Student: My copper plating study has six factors. For each of the 15 factor pairs I run the four combinations of the levels ±1 with the other factors at 0, and I add 3 centre runs. All factors are treated alike, so why should the precision of the predicted thickness depend on direction?

Lecturer: Symmetry under exchange of factors is weaker than symmetry under rotation. Take a Box-Behnken design with k factors in dimensionless coded units. It has b blocks of s factors, 2 ≤ s < k, with each factor in r blocks and each pair in λ blocks. In each block those s factors run through the full two-level factorial while the rest stay at 0. That gives M = b·2ˢ runs, plus n₀ ≥ 1 centre runs. We fit the full quadratic model by least squares, with no block effects and with uncorrelated errors of common variance σ². The fitted thickness at a point x has variance σ²v(x). Rotatable means that v depends on x through ρ² = x₁² + … + xₖ² alone.

Student: Where do r and λ come in?

Lecturer: Through sums over the runs. Reversing the sign of one factor maps the design onto itself, so any sum containing an odd power vanishes. The other sums up to fourth order are

U = Σxᵢ² = r·2ˢ, P = Σxᵢ⁴ = r·2ˢ, Q = Σxᵢ²xⱼ² = λ·2ˢ (i ≠ j).

Counting the partners of one factor gives r(s − 1) = λ(k − 1), so r > λ and P > Q.

The model columns now split into four mutually orthogonal groups. The linear terms each have sum of squares U, and the cross products each have Q. The contrasts c₁x₁² + … + cₖxₖ², with c a unit vector whose entries add to zero, have P − Q. The last group consists of the constant and ρ².

Each of the first three groups adds to v the squared length of its terms at the prediction point, divided by its sum of squares. With W = x₁⁴ + … + xₖ⁴ at that point, the squared lengths are ρ², (ρ⁴ − W)/2 and W − ρ⁴/k. Hence

v = g + ρ²/U + (ρ⁴ − W)/(2Q) + (W − ρ⁴/k)/(P − Q). (1)

Here g = 1/N + (ρ² − m)²/T comes from the last group, a straight-line fit in ρ². N counts the runs, m is their mean ρ², and T is the sum of squared deviations from m. Our runs have ρ² = 0 or s, so the line passes through two group means:

g = (1 − ρ²/s)²/n₀ + (ρ²/s)²/M.

Without a centre run, T would be zero and the fit singular.

Student: So direction enters through W.

Lecturer: Yes, and linearly. At fixed ρ, W runs from ρ⁴/k on a diagonal, where all |xᵢ| are equal, to ρ⁴ on an axis. On a diagonal the contrasts drop out of (1), and on an axis the cross products do. The gap Δ = v(diagonal) − v(axis) is

Δ = (1 − 1/k)ρ⁴[1/(2Q) − 1/(P − Q)], (2)

which for these designs becomes

Δ = (1 − 1/k)ρ⁴(r − 3λ)/[2ˢ⁺¹λ(r − λ)]. (3)

The design is therefore rotatable if and only if r = 3λ. For r > 3λ the diagonals have the larger variance, and for r < 3λ the axes do.

Student: I have r = 5 and λ = 1, so my diagonals are worse. By how much?

Lecturer: We compare at ρ = 1 throughout. Your 63 runs give v = 0.190 on an axis and 0.242 on a diagonal, so Δ = 0.0521 and the ratio is 1.27. With an assumed σ = 10 nm, the model's standard errors are 4.35 nm and 4.92 nm.

Student: Then I raise the number of centre runs to 6. Surely more data will close the gap?

Lecturer: Centre runs add nothing to U, P or Q. They lower g, which is common to all directions. Both variances fall by the same amount, so Δ stays put and their ratio rises. The fall is 0.0417, leaving 0.148 and 0.200, with ratio 1.35.

Student: What if I repeat the whole original design instead?

Lecturer: Then r, λ and n₀ all double, and r/λ is unchanged. Every term of (1) halves. The gap falls to 0.0260, but the ratio remains 1.27, so the design is no closer to rotatable in relative terms.

Student: If adding runs fails, could dropping factors help?

Lecturer: Hold some factors at 0, remove them from the model, and use all pairs of the rest. Each pair keeps its one block, so Q is unchanged. Each factor loses partners, so P falls and the subtracted term in (2) grows. The gap should shrink and, since r = k − 1, change sign at k = 4. Equation (3) gives Δ = 0.0333 for five factors, zero for four and −0.0833 for three. The four-factor design is rotatable, and with three factors the axes are worse.

Student: I need all six. Suppose I vary three at a time.

Lecturer: The counting relation gives r/λ = (k − 1)/(s − 1) = 5/2. That is below 3, so expect the sign to reverse. Take the ten triples (1,2,3), (1,2,4), (1,3,5), (1,4,6), (1,5,6), (2,3,6), (2,4,5), (2,5,6), (3,4,5) and (3,4,6). They have r = 5 and λ = 2, and (3) gives Δ = −0.00868.

Student: But those runs lie at radius √3, and mine lie at √2. Is that a fair comparison?

Lecturer: Shrink their levels by √(2/3) to match the radii. P and Q are both multiplied by 4/9, so (2) multiplies the gap by 9/4, giving −0.0195. The sign survives, and the magnitude is still below that of your original gap. No other block size reaches zero either: r = 3λ requires k = 3s − 2, and no whole number s gives k = 6.

Student: Then I keep my original design and add twelve runs, one at +√2 and one at −√2 on each axis.

Lecturer: Equations (1) and (2) still hold, with the new sums and the general form of g, because the odd sums vanish and all factors and pairs share the same sums. Axial runs raise P and leave Q alone. They sharpen the contrasts, which serve the direction that was already better, so the gap must grow. P goes from 20 to 28, and Δ rises to 0.0694, which is 1.33 times its original value.

Student: So I need runs that raise Q, with several factors moving together.

Lecturer: Add to your original design the corners (±a, …, ±a) whose six signs have product +1. There are L = 32 of them. The product of the signs of one to five distinct factors sums to zero over these corners, so the odd sums up to fourth order still vanish. P and Q each gain La⁴. Thus P − Q stays fixed while 1/(2Q) falls, and the gap decreases steadily as a grows. It vanishes when P + La⁴ = 3(Q + La⁴), that is, at

a⁴ = (P − 3Q)/(2L).

Your P = 20 and Q = 4 give a = 0.595. U gains La², and (1) then gives v = 0.171 in every direction at ρ = 1, a standard error of 4.14 nm in the model. The augmented design has 95 runs and is rotatable, because it satisfies P = 3Q, the condition that reduces to r = 3λ for the Box-Behnken design itself.

The corner level a is varied in the plot, which shows v from (1) on a diagonal and on an axis at ρ = 1 for the 95-run design with its 3 centre runs. The curves cross at a = 0.595: below that level the diagonals are worse, and above it the axes are. The hump they share comes from g, which is large when the corners lie at nearly the same radius as your pair runs, so that the fit in ρ² leans heavily on the few centre runs.

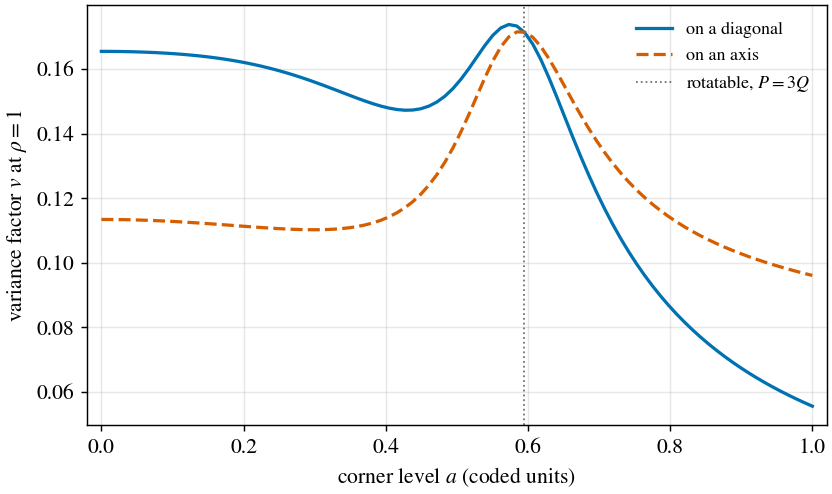

